# Levinson's theorem for a Dirac square well: response to depth, radius and sign

## Conventions

Set $\hbar=c=m=1$: energies are in $mc^2$, lengths in the reduced Compton wavelength $\hbar/mc$, phases in radians. One particle moves in a fixed potential energy $V(r)$, the time component of a four-vector, bounded and zero beyond a finite radius. The upper and lower radial functions $G/r$ and $F/r$ obey

$$G'+\frac{\kappa}{r}G=(E+1-V)F,\qquad F'-\frac{\kappa}{r}F=-(E-1-V)G.\tag{1}$$

We treat $\kappa=-1$ ($s_{1/2}$, $l=0$) and $\kappa=+1$ ($p_{1/2}$, $l=1$). For $|E|>1$ put $k=\sqrt{E^2-1}>0$ and normalise the regular solution to $G\to\sin(kr-l\pi/2+\delta_\kappa)$.

The phase $\delta_\kappa(E)$ is zero for $V=0$ and continuous in the coupling strength at fixed $E$. The threshold limits $E\to\pm1$ are taken afterwards.

## The theorem and three tools

Under these conditions Levinson's theorem reads

$$\delta_\kappa(+1)+\delta_\kappa(-1)=\left(n_\kappa+\tfrac12h_\kappa\right)\pi.\tag{2}$$

Here $n_\kappa$ counts the normalisable radial solutions with $|E|\le1$. A half-bound state is a threshold solution that tends to a nonzero constant at large $r$. It can occur for $\kappa=-1$ at $E=+1$ and for $\kappa=+1$ at $E=-1$. If one is present $h_\kappa=1$; otherwise $h_\kappa=0$.

**Sign rule.** For two potentials at the same energy, (1) gives

$$(G_1F_2-F_1G_2)'=(V_2-V_1)(G_1G_2+F_1F_2).$$

Integrate over $r$, using $F\to k\cos(kr-l\pi/2+\delta_\kappa)/(E+1)$. To first order in $\Delta V$,

$$\Delta\delta_\kappa=-\frac{E+1}{k}\int_0^\infty(G^2+F^2)\,\Delta V\,dr.\tag{3}$$

For a normalised bound state the Hellmann–Feynman theorem gives $\Delta E=\int(G^2+F^2)\,\Delta V\,dr$. Lowering $V$ therefore raises the phase for $E>1$, lowers it for $E<-1$, and lowers every level.

**High energy.** As $E\to\pm\infty$, $G^2+F^2\to1$ at fixed $r>0$ and $(E+1)/k\to\pm1$. Integrating (3) over the coupling gives, with units restored,

$$\delta_\kappa(\pm\infty)=\mp\frac{1}{\hbar c}\int_0^\infty V\,dr.\tag{4}$$

**Charge conjugation.** Equations (1) are unchanged when $G$ and $F$ are exchanged and $\kappa$, $E$, $V$ all change sign. Hence

$$\delta_\kappa(E;V)=\delta_{-\kappa}(-E;-V).\tag{5}$$

## The square well

Let $V=-U$ for $r<a$ and zero outside, and put $p^2=(E+U)^2-1$. For $\kappa=-1$, $G\propto\sin pr$ inside and $G=\sin(kr+\delta_{-1})$ outside. Continuity of $G$ and of $F=(G'-G/r)/(E+1-V)$ gives

$$ka\cot(ka+\delta_{-1})=L(E)\equiv1+\frac{E+1}{E+1+U}\,(pa\cot pa-1).\tag{6}$$

By (3), $ka+\delta_{-1}$ is monotonic in $U$. It crosses a multiple of $\pi$ when $G(a)=0$, that is at $pa=j\pi$ with $j=1,2,\dots$ This fixes the branch:

$$\delta_{-1}=\pi N\operatorname{sgn}E+\operatorname{arccot}\frac{L}{ka}-ka,\qquad N=\operatorname{sgn}(E+U)\left\lfloor\frac{\operatorname{Re}pa}{\pi}\right\rfloor,\tag{7}$$

with $0<\operatorname{arccot}<\pi$ and $\operatorname{Re}p\ge0$. In the gap $G\propto e^{-r\sqrt{1-E^2}}$ outside, so the levels solve

$$L(E)=-a\sqrt{1-E^2}.\tag{8}$$

For $\sin pa\ne0$, $L(E)-L(\pm1)$ is of order $k^2$ near threshold, and $L(-1)=1$. Then (7) gives

$$\delta_{-1}(+1)=\pi\,[N+\Theta(-L)],\qquad\delta_{-1}(-1)=-\pi N,\tag{9}$$

where $N$ and $L$ are taken at the threshold concerned and $\Theta$ is the step function with $\Theta(0)=\tfrac12$. At $pa=j\pi$ the jumps of $N$ and $\Theta$ cancel in the first formula. The channel $\kappa=+1$ follows from (5).

As $U>0$ grows, a level entering at $E=+1$ raises $\delta_\kappa(+1)$ by $\pi$. A level leaving at $E=-1$ lowers $\delta_\kappa(-1)$ by $\pi$. The conditions are:

- $s$ enters: $pa\cot pa=-U/2$, with $p^2=U(U+2)$.
- $s$ leaves: $U=1+\sqrt{1+(j\pi/a)^2}$.
- $p$ enters: $U=-1+\sqrt{1+(j\pi/a)^2}$.
- $p$ leaves: $pa\cot pa=U/2$, with $p^2=U(U-2)$ and $U>2$.

| Event | $U$ for $a$ = 1 | $U$ for $a$ = 0.5 |
|---|---|---|
| first $s$ enters | 1.11 | 3.60 |
| first $p$ enters | 2.30 | 5.36 |
| second $s$ enters | 4.20 | 9.95 |
| first $s$ leaves ($U_c$) | 4.30 | 7.36 |
| first $p$ leaves | 5.27 | 8.79 |
| second $p$ enters | 5.36 | 11.61 |

A well with $U>U_c$ is called supercritical.

## Question

The reference well has $U$ = 4 and $a$ = 1. How do the threshold phases, the levels and the high-energy phase respond to each change, made separately?

1. Deepen to $U$ = 4.1.
2. Deepen to the entry depth of the second $s$ level.
3. Deepen to $U$ = 4.25.
4. Deepen to $U$ = 4.5.
5. Reduce the radius to $a$ = 0.5.
6. Reverse the sign of $U$.

## Prediction by reasoning

In the reference well one level has entered each channel and none has left. Both channels have $\delta_\kappa(+1)=\pi$, $\delta_\kappa(-1)=0$ and $n_\kappa=1$. The $s$ level lies at $E$ = -0.794, with probability $P=\int_0^a(G^2+F^2)\,dr$ = 0.729 inside the well.

By (4), $\delta_\kappa(+\infty)=Ua$. It rises by $a\,\Delta U$ in changes 1–4, halves in change 5 and reverses sign in change 6. Changes 1–4 cross no $p$ threshold.

**1. No threshold crossed.** Threshold phases and counts stay fixed. To first order the $s$ level shifts by $-P\,\Delta U$ = -0.0729.

**2. Half-bound state.** Now $h_{-1}=1$ and still $n_{-1}=1$. By (2) the sum rises by $\pi/2$, and the rise occurs at $E=+1$.

**3. Second level bound.** The depth lies between the second $s$ entry and $U_c$. So $\delta_{-1}(+1)$ rises by $\pi$ and $n_{-1}=2$.

**4. Supercritical.** One $s$ level has entered and one has left. So $\delta_{-1}(+1)$ rises by $\pi$, $\delta_{-1}(-1)$ falls by $\pi$, and their sum is unchanged.

To locate the departed level, take the state at $U_c$ for $a=1$. Inside, $G=\sin\pi r$ and $F=(\pi\cos\pi r-r^{-1}\sin\pi r)/U_c$. Outside, $G=0$ and $F=-\pi/(U_cr)$. Its inside probability is

$$P_c=\frac{U_c^2+\pi^2}{U_c^2+3\pi^2},$$

equal to 0.589. For $U$ just above $U_c$, define the resonance energy $E_r<-1$ as the root of $\delta_{-1}=-\pi/2$ nearest threshold; there (6) reads $L=-ka\tan ka$. Let $U\to U_c$ at fixed $t=-(E+1)/(U-U_c)$. The right sides of this condition and of (8) vanish. Since $\sin pa$ vanishes together with $E+1$,

$$L\to1-\frac{\pi^2}{U_c(U_c-1)}\,\frac{t}{1-t}.$$

This limit is zero at $t=P_c$, so the resonance continues the level with the same slope. To first order, $E_r=-1-P_c(U-U_c)$ = -1.120.

**5. Narrower well.** $V$ rises in the removed shell, so the levels rise. The depth now lies between the first $s$ entry and the first $p$ entry. The $s$ level survives; the $p$ level is lost and $\delta_{+1}(+1)$ falls by $\pi$.

**6. Barrier.** By (5), the channels and the two continua are exchanged. In both channels $\delta_\kappa(+1)$ falls by $\pi$ and $\delta_\kappa(-1)$ rises by $\pi$. Each keeps one level, and the $s$ level lies at minus the energy of the reference $p$ level.

## Calculation

The threshold phases are the limits (9) of (7); in case 2, $\delta_{-1}(+1)$ is (7) at $E$ = 1.00000001. The counts come separately from the roots of (8) with $|E|$ below 0.9999, with (5) for $\kappa=+1$. The last column is (7) at $E_h$ = 1000.

| Case | $\delta_{-1}(+1)/\pi$ | $\delta_{-1}(-1)/\pi$ | $n_{-1}$ | $\delta_{+1}(+1)/\pi$ | $\delta_{+1}(-1)/\pi$ | $n_{+1}$ | $Ua$ | $\delta_{-1}(E_h)$ |
|---|---|---|---|---|---|---|---|---|
| reference | 1 | 0 | 1 | 1 | 0 | 1 | 4.00 | 4.00 |
| 1 | 1 | 0 | 1 | 1 | 0 | 1 | 4.10 | 4.10 |
| 2 | 1.5 | 0 | 1 | 1 | 0 | 1 | 4.20 | 4.20 |
| 3 | 2 | 0 | 2 | 1 | 0 | 1 | 4.25 | 4.25 |
| 4 | 2 | -1 | 1 | 1 | 0 | 1 | 4.50 | 4.50 |
| 5 | 1 | 0 | 1 | 0 | 0 | 0 | 2.00 | 2.00 |
| 6 | 0 | 1 | 1 | 0 | 1 | 1 | -4.00 | -4.00 |

Every row satisfies (2), case 2 with $h_{-1}=1$. The energies respond as follows.

- Change 1: the $s$ level shifts by -0.0722, against the first-order value -0.0729.
- Change 2: the bound $s$ level falls to -0.936, and the half-bound state sits at $E=+1$.
- Change 3: the two $s$ levels lie at -0.970 and 0.996.
- Change 4: the remaining $s$ level lies at 0.914. The resonance lies at $E_r$ = -1.134, against the first-order value -1.120.
- Change 5: the $s$ level rises to 0.921.
- Change 6: the $s$ level lies at 0.162; the reference $p$ level lies at -0.162.

The reference well and the supercritical well have the same $n_{-1}$ and the same sum (2). The separate phases distinguish them: away from the threshold depths, $\delta_\kappa(+1)/\pi$ counts the levels that have entered an attractive well, and $-\delta_\kappa(-1)/\pi$ counts those that have left it.

The phase $\delta_{-1}(+1)$ steps up by $\pi$ as $s$ levels enter at $U$ = 1.11 and 4.20, while $\delta_{-1}(-1)$ stays at zero until the first level leaves at $U_c$ = 4.30. The curves are the limits (9) and their sum, in units of $\pi$, against the depth at fixed $a$ = 1. The sum reaches 2 only in the narrow window between the second entry and $U_c$, so it is 1 both in the reference well and after change 4, although the separate phases differ.

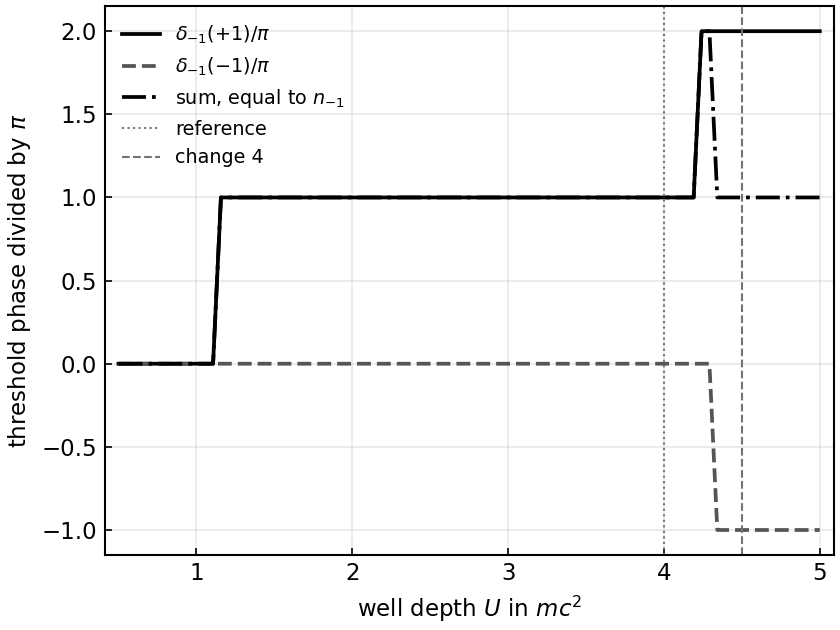

